# Lorentz–Lorenz test of density-driven optical contrast in Ge₂Sb₂Te₅

## Statement

Let $m=n+\mathrm{i}k$ be the complex refractive index, with time factor $\mathrm{e}^{-\mathrm{i}\omega t}$ and $k\ge 0$ for absorption. Let $N$ be the number of atoms per volume and $\alpha'=\alpha/4\pi\varepsilon_0$ the mean polarisability volume per atom. In SI units the Lorentz–Lorenz relation is

$$L\equiv\frac{m^2-1}{m^2+2}=\frac{4\pi}{3}N\alpha' .$$

A film crystallises without loss of atoms and without lateral strain. Its thickness goes from $d_a$ (amorphous) to $d_c$ (crystalline), while its number of atoms per area $\Sigma$ stays fixed. Then:

1. **Density alone.** If $\alpha'$ is unchanged, $L$ scales with density: $L_c=sL_a$ with $s=d_a/d_c$. The predicted crystalline index is
$$m_p=\sqrt{\frac{1+2sL_a}{1-sL_a}},\qquad \operatorname{Re}m_p>0 .$$
2. **Polarisability ratio.** The readings give
$$r\equiv\frac{\operatorname{Re}\alpha'_c}{\operatorname{Re}\alpha'_a}=\frac{d_c\operatorname{Re}L_c}{d_a\operatorname{Re}L_a},$$
and $\Sigma$ cancels. Without absorption and with $n_a>1$, $n_c>n_p$ holds exactly when $r>1$.
3. **Reach of the test.** A value $r\neq1$ refutes the joint premise of constant polarisability and constant Lorentz field factor $1/3$. If the field factor is left free but real, constant polarisability still requires $Q=1$, where
$$Q\equiv\frac{\operatorname{Im}(1/\alpha_c)}{\operatorname{Im}(1/\alpha_a)}=\frac{d_a}{d_c}\,\frac{\operatorname{Im}[1/(m_c^2-1)]}{\operatorname{Im}[1/(m_a^2-1)]} .$$

## Problem

The following readings are made for the exercise and rounded as data are. They stand for one film of nominal composition Ge₂Sb₂Te₅ at a wavelength of 1550 nm, before and after crystallisation. The errors are independent standard uncertainties.

| Reading | Amorphous | Crystalline |
|---|---|---|
| thickness $d$ (nm) | 80.0 ± 0.3 | 75.1 ± 0.3 |
| index $n$ | 4.02 ± 0.03 | 6.10 ± 0.05 |
| extinction coefficient $k$ | 0.05 ± 0.01 | 0.80 ± 0.05 |

The areal density is $\Sigma$ = 2450 ± 50 atoms per nm², common to both states. Find the polarisability per atom in each state, and decide whether densification alone accounts for the change of index.

## Answer

| Inferred quantity | Value |
|---|---|
| density ratio $s$ | 1.0652 ± 0.0058 |
| $\operatorname{Re}\alpha'_a$ (Å³) | 6.51 ± 0.14 |
| $\operatorname{Re}\alpha'_c$ (Å³) | 6.78 ± 0.14 |
| ratio $r$ | 1.0422 ± 0.0065 |
| density-only index $n_p$ | 5.01 ± 0.13 |
| density-only extinction $k_p$ | 0.095 |
| ratio $Q$ | 4.4 ± 0.9 |

The ratio $r$ exceeds 1 by 6.5 standard uncertainties, so densification alone fails for these readings. With the Lorentz factor held at $1/3$, the real polarisability per atom rises by 4.2 percent. These values belong to the made-up readings and are not material constants.

## Proof of the relations

**Local field.** Take the field at an atom as the macroscopic field $E$ plus the field of the charge on a spherical cavity around it. The dipoles inside the cavity are assumed to contribute zero on average. The surface charge density has magnitude $P\cos\theta$, and its field at the centre, along $P$, is

$$\frac{P}{4\pi\varepsilon_0}\int\cos^2\theta\,\mathrm{d}\Omega=\frac{P}{2\varepsilon_0}\int_0^\pi\cos^2\theta\sin\theta\,\mathrm{d}\theta=\frac{P}{3\varepsilon_0}.$$

The static form of this field is used because the mean atomic spacing $N_a^{-1/3}$ = 0.32 nm is less than a thousandth of the wavelength.

Write the field factor as $\gamma$, so that $P=N\alpha(E+\gamma P/\varepsilon_0)$. For a non-magnetic film $P=\varepsilon_0(m^2-1)E$. With $x=N\alpha/\varepsilon_0$,

$$m^2-1=\frac{x}{1-\gamma x},\qquad \frac1{m^2-1}=\frac1x-\gamma .$$

For $\gamma=1/3$ this gives $L=x/3=4\pi N\alpha'/3$.

**Density and ratio.** Since $N=\Sigma/d$,

$$\alpha'=\frac{3dL}{4\pi\Sigma}.$$

Equal $\alpha'$ in both states gives $L_c=sL_a$, and solving $L=(m^2-1)/(m^2+2)$ for $m$ gives $m_p$. Dividing the real parts of $\alpha'$ gives $r$.

**Sign of the excess.** The derivative is

$$L'(m)=\frac{6m}{(m^2+2)^2}.$$

For real $m=n>0$ it is positive, so $L$ rises with $n$. Hence $n_c>n_p$ is equivalent to $L_c>sL_a$. For $n_a>1$, $L_a$ is positive, and the condition becomes $r>1$. With absorption, $\operatorname{Re}L$ depends on $k$ as well as on $n$, and the comparison is therefore made on $r$.

## How the errors carry through

To first order, $\delta\operatorname{Re}L=\operatorname{Re}L'\,\delta n-\operatorname{Im}L'\,\delta k$. For independent errors,

$$\left(\frac{u_r}{r}\right)^2=\sum_{j=a,c}\left[\left(\frac{u_{d_j}}{d_j}\right)^2+\frac{(\operatorname{Re}L'_j\,u_{n_j})^2+(\operatorname{Im}L'_j\,u_{k_j})^2}{(\operatorname{Re}L_j)^2}\right].$$

The two thicknesses contribute more to this sum than the four optical readings together.

Each polarisability separately also carries the relative error $u_\Sigma/\Sigma$. This error is common to both states. Treating the two tabulated polarisabilities as independent would put their difference at 1.4 standard uncertainties and hide the effect. Forming $r$ removes the common error.

For the predicted index, set $y=sL_a$ and $A=\mathrm{d}m_p/\mathrm{d}y=(m_p^2+2)^2/(6m_p)$. Then

$$u_{n_p}^2=[\operatorname{Re}(Ay)]^2\left(\frac{u_{d_a}^2}{d_a^2}+\frac{u_{d_c}^2}{d_c^2}\right)+[\operatorname{Re}(AsL'_a)]^2u_{n_a}^2+[\operatorname{Im}(AsL'_a)]^2u_{k_a}^2 .$$

A relative error in $s$ appears in $n_p$ multiplied by $\operatorname{Re}(Ay)/n_p$ = 4.3. The gap $n_c-n_p$ is 1.09 ± 0.14, which is more than three standard uncertainties.

The density-only index $n_p$ climbs ever more steeply as the film thins, yet at the measured $d_c$ it stays well below the crystalline reading. The curve shows $n_p$ against $d_c$, with the amorphous state held at $d_a$ = 80.0 nm, $n_a$ = 4.02 and $k_a$ = 0.05; the points are the two index readings at their measured thicknesses.

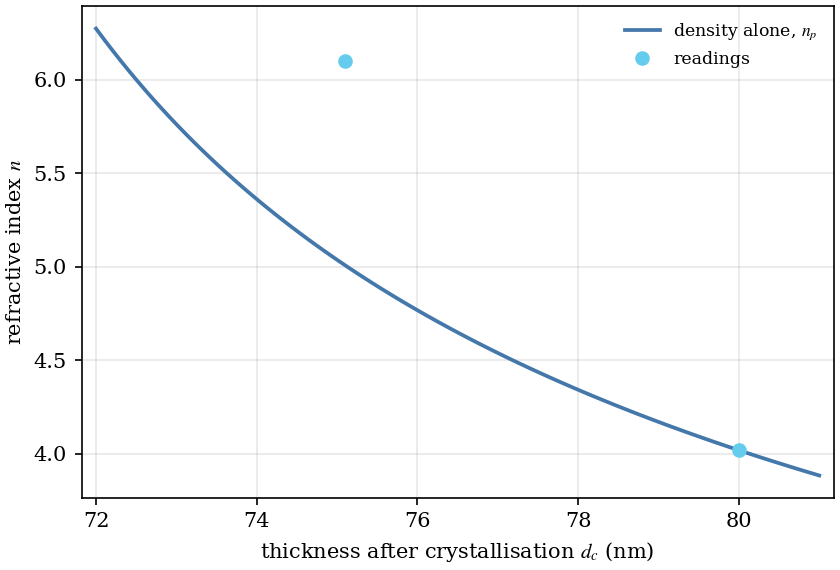

For $Q$, set $g=1/(m^2-1)$ and $g'=-2m/(m^2-1)^2$. Then $\delta\operatorname{Im}g=\operatorname{Im}g'\,\delta n+\operatorname{Re}g'\,\delta k$, and

$$\left(\frac{u_Q}{Q}\right)^2=\sum_{j=a,c}\left[\left(\frac{u_{d_j}}{d_j}\right)^2+\frac{(\operatorname{Im}g'_j\,u_{n_j})^2+(\operatorname{Re}g'_j\,u_{k_j})^2}{(\operatorname{Im}g_j)^2}\right].$$

## Polarisability or local field?

Keep the amorphous polarisability, inferred with $\gamma_a=1/3$, and let the crystalline field factor vary. The crystalline reading then demands

$$\gamma_c=\frac{1}{3sL_a}-\frac1{m_c^2-1},$$

with real part 0.3487 and imaginary part 0.0055. A shift of the real part from $1/3$ to this value would thus mimic the excess in the real response, and $r>1$ by itself doesn't prove a change of polarisability.

The absorption removes this ambiguity if $\gamma$ is real in each state. From $1/x=1/(m^2-1)+\gamma$ and $x=\Sigma\alpha/(\varepsilon_0d)$,

$$\operatorname{Im}\frac1\alpha=\frac{\Sigma}{\varepsilon_0d}\operatorname{Im}\frac1{m^2-1},$$

which contains no $\gamma$. The ratio of the two states is $Q$. It lies 3.7 standard uncertainties above 1, so the complex polarisability per atom has changed for every pair of real field factors.

Here $\alpha$ denotes the whole response per atom, from bound electrons and free carriers alike. For a given field factor the readings fix its value, but not its division among these contributions. If the field factors are real, they establish a changed response per atom at fixed composition. Assigning that change to bonding needs the further premise that the free-carrier contribution is known and doesn't account for it.